Student: A gate oxide is exposed to X-rays, and the shift of its gate voltage is said to grow as the square of the oxide thickness. A thicker film holds more charge, so I accept one factor of thickness. Where does the second one come from?

Lecturer: From electrostatics. One factor counts the holes, and the other measures how far the trapped charge sits from the gate. Let us fix the geometry first. The x axis runs from the gate, at x = 0, to the silicon, at x = tox. The field F is positive when it points towards the silicon, q is the positive elementary charge, and ε is the absolute permittivity of the oxide, that is, the relative permittivity εr times ε0. All layers are planar and laterally uniform.

Student: And what are we assuming about the radiation damage?

Lecturer: These premises:

P1. Absorbed dose creates g electron-hole pairs per unit volume and per unit dose.
P2. A fraction fy of the pairs escapes initial recombination. It has the same value throughout the oxide and during the whole exposure.
P3. The gate is biased positively during exposure, so that F > 0 in the oxide. All escaped electrons leave through the gate, and all escaped holes reach the silicon interface.
P4. A fraction ft of the arriving holes is trapped in a thin sheet at x = tox. The rest enter the silicon. The fraction ft does not depend on dose, and no trapped hole is later released or neutralised.
P5. The shift ΔVot is the part of the gate-voltage shift caused by trapped oxide charge. It is read at a fixed silicon surface potential, with the interface-state charge held at its value before exposure.

THE NUMBER OF HOLES

Student: P1 speaks of dose, but the dose need not be the same at every depth.

Lecturer: It need not. Let d(x) be the local dose, meaning the energy deposited per unit mass at depth x, and define D as its average over the oxide:

D = (1/tox) ∫₀^tox d(x) dx.

A slice of thickness dx yields g fy d(x) dx escaped holes per unit area. By P3 they all reach the silicon interface, wherever they started. The number arriving per unit area is therefore

N = ∫₀^tox g fy d(x) dx = g fy D tox.   (1)

The depth profile has dropped out, and its average remains. By P4 the trapped charge per unit area is

σ = q ft N = q g fy ft D tox.   (2)

That is the first factor of thickness.

Student: Can g be tied to something more basic?

Lecturer: Yes. Let ρm be the mass density of the oxide and w the mean absorbed energy per pair created. A dose D deposits the energy ρm D per unit volume, which makes ρm D/w pairs per unit volume. Hence

g = ρm/w.   (3)

THE LEVER ARM

Student: Now the voltage. The holes were created all through the film, so their mean distance from the gate should be about tox/2.

Lecturer: That is where they were created, not where they are trapped. Let us derive the voltage for any trapped charge density ρ(x), and then insert the right one.

The gate voltage, measured from the silicon bulk, is

VG = Φ + ψs + Vox,

where Φ is the constant work-function term, ψs the silicon surface potential and Vox the potential drop across the oxide. The gate is taken as an ideal conductor, so no potential drops inside it. At fixed ψs, the change in VG equals the change in Vox.

Student: But the field in the oxide changes as well. What stays fixed?

Lecturer: The field on the silicon side. Fixing ψs fixes the silicon charge, and P5 fixes the interface-state charge. Call their sum Qs, per unit area. Apply Gauss's law to a box that begins in the oxide, just beyond the last trapped oxide charge, and ends deep in the silicon, where the field is zero:

0 − ε Fs = Qs, so Fs = −Qs/ε.

Thus Fs, the oxide field next to the silicon, is the same before and after exposure. Inside the oxide Gauss's law reads ε dF/dx = ρ. Integrating from x to tox gives

F(x) = Fs − (1/ε) ∫ₓ^tox ρ(y) dy.

The drop across the oxide is the integral of this field:

Vox = Fs tox − (1/ε) ∫₀^tox dx ∫ₓ^tox ρ(y) dy.

In the double integral, a charge at y is counted for every x between 0 and y. Exchanging the order of integration therefore gives it the weight y:

Vox = Fs tox − (1/ε) ∫₀^tox y ρ(y) dy.

The first term is unchanged by the exposure. With no trapped oxide charge beforehand, or with the earlier charge unchanged and ρ denoting the added charge, the shift is

ΔVot = −(1/ε) ∫₀^tox x ρ(x) dx.   (4)

Each charge is weighted by its distance from the gate.

Student: So charge at the gate does nothing, and charge at the silicon counts most.

Lecturer: Exactly what the weight x says. For the sheet of P4, all of σ sits at x = tox, and the integral equals σ tox:

ΔVot = −σ tox/ε.   (5)

That is the second factor. Inserting (2) gives

ΔVot = −q g fy ft D tox²/ε.   (6)

Student: Let me try my objection once more. Suppose the holes never moved.

Lecturer: Then suppose that the same charge σ is spread evenly through the film, with ρ = σ/tox. Equation (4) gives

ΔVot = −(1/ε)(σ/tox)(tox²/2) = −σ tox/(2ε).

Your mean distance tox/2 belongs to that case. The power of tox is still two if σ is proportional to tox, but the prefactor is halved. Transport to the silicon interface supplies the full lever arm.

CHALLENGES TO THE SQUARE

Student: Doesn't the trapped charge alter the field during exposure? Then fy would drift, against P2.

Lecturer: Take the oxide drop Vox as held constant during exposure, and leave out the charge of holes still in transit. Put the sheet at x = z for a moment. Call the field on its gate side F₁. On the silicon side Gauss's law gives F₁ + σ/ε. The total drop is

Vox = F₁ z + (F₁ + σ/ε)(tox − z) = F₁ tox + σ(tox − z)/ε.

Therefore

F₁ = [Vox − σ(tox − z)/ε]/tox.

As z approaches tox, F₁ approaches Vox/tox. The sheet at the interface leaves the field in the film unchanged, so under these conditions the field gives fy no reason to drift.

Student: You held Fs fixed a minute ago, and now you let the field at the silicon change.

Lecturer: Those are two different operations. During exposure the oxide drop is held, and the silicon-side field adjusts. When the shift is read, the silicon surface potential is held, and the gate voltage adjusts. Equation (4) belongs to the second operation.

Student: Then take two oxides of different thickness, both exposed with the same Vox. Does the square survive?

Lecturer: Not if fy depends on the field, because the field is then F = Vox/tox and differs between them. Keep g, ft, D and ε the same, and let fy be a function of F. From (6), the local exponent is

d ln|ΔVot| / d ln tox = 2 + d ln fy / d ln tox.

At fixed Vox, ln F = ln Vox − ln tox, so d ln F/d ln tox = −1 and

d ln|ΔVot| / d ln tox = 2 − d ln fy / d ln F.   (7)

If the yield rises with field, the exponent is below two. The thickness-squared comparison is made at equal oxide field, so that fy is equal, and with ft and D equal as well.

Student: One last objection. A trapped hole cannot sit exactly on a mathematical plane.

Lecturer: Then let the centre of the trapped charge lie a distance δ from the silicon. The first moment in (4) becomes σ(tox − δ), and

ΔVot = −q g fy ft D tox(tox − δ)/ε.   (8)

This is (6) multiplied by 1 − δ/tox. With δ fixed and nonzero, the dependence is no longer a pure square. P4 sets δ = 0 and restores (6).

A NUMERICAL ILLUSTRATION

Student: Let us put in numbers for a thin gate oxide.

Lecturer: Take a model SiO2 gate oxide with tox = 10 nm, exposed to 10 keV X-rays. The mean dose in the oxide is 1000 J/kg, where 1 J/kg is 1 gray. The oxide drop during exposure is 1 V, so the field is 0.100 V/nm.

The model parameters are all assumed: relative permittivity εr = 4, mass density ρm = 2200 kg/m³, pair energy w = 17 eV, escape yield fy = 0.5 for this radiation and field, and trapping fraction ft = 0.1.

Student: Where does the photon energy enter?

Lecturer: It identifies the exposure. Once D, w and fy have been specified for that exposure, equation (6) needs no separate photon energy.

Step 1. From (3), the density of pairs created is gD = ρm D/w = 8.08 × 10¹⁷ cm⁻³.

Step 2. From (1), the number of holes reaching the silicon interface is N = 4.04 × 10¹¹ cm⁻².

Step 3. The trapped number is ft N = 4.04 × 10¹⁰ cm⁻², so σ = 6.47 × 10⁻⁹ C/cm².

Step 4. From (5), with ε = εr ε0, the shift is ΔVot = −18.3 mV.

Student: And if I double the thickness at the same field, dose and fractions?

Lecturer: The number of trapped holes doubles, and so does their distance from the gate. The model shift becomes −73.1 mV, four times the first. The minus sign means that the positive trapped charge lowers the gate voltage needed to reach the same silicon surface potential.

Does the square survive if the trapped charge does not all sit at the silicon interface? The plot shows |ΔVot| against tox on logarithmic axes, at a dose of 1000 J/kg and a field of 0.100 V/nm with fy and ft held fixed, for the interface sheet, for the same charge spread evenly, and for charge centred at an assumed δ = 2 nm from the silicon. Even spreading halves the shift but leaves a parallel line, so the square survives, whereas a fixed δ pulls the curve down in thin films and lets it approach the sheet result in thick ones.

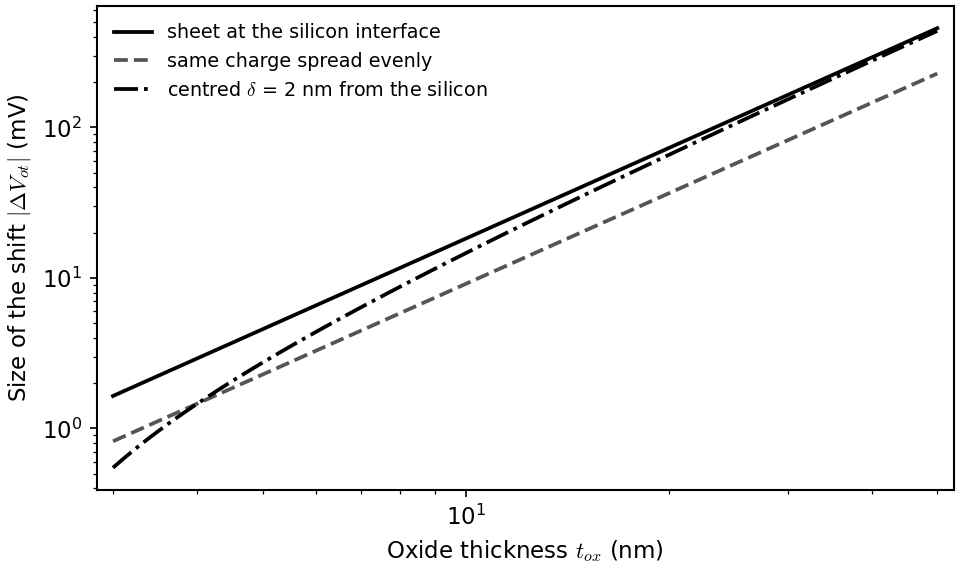

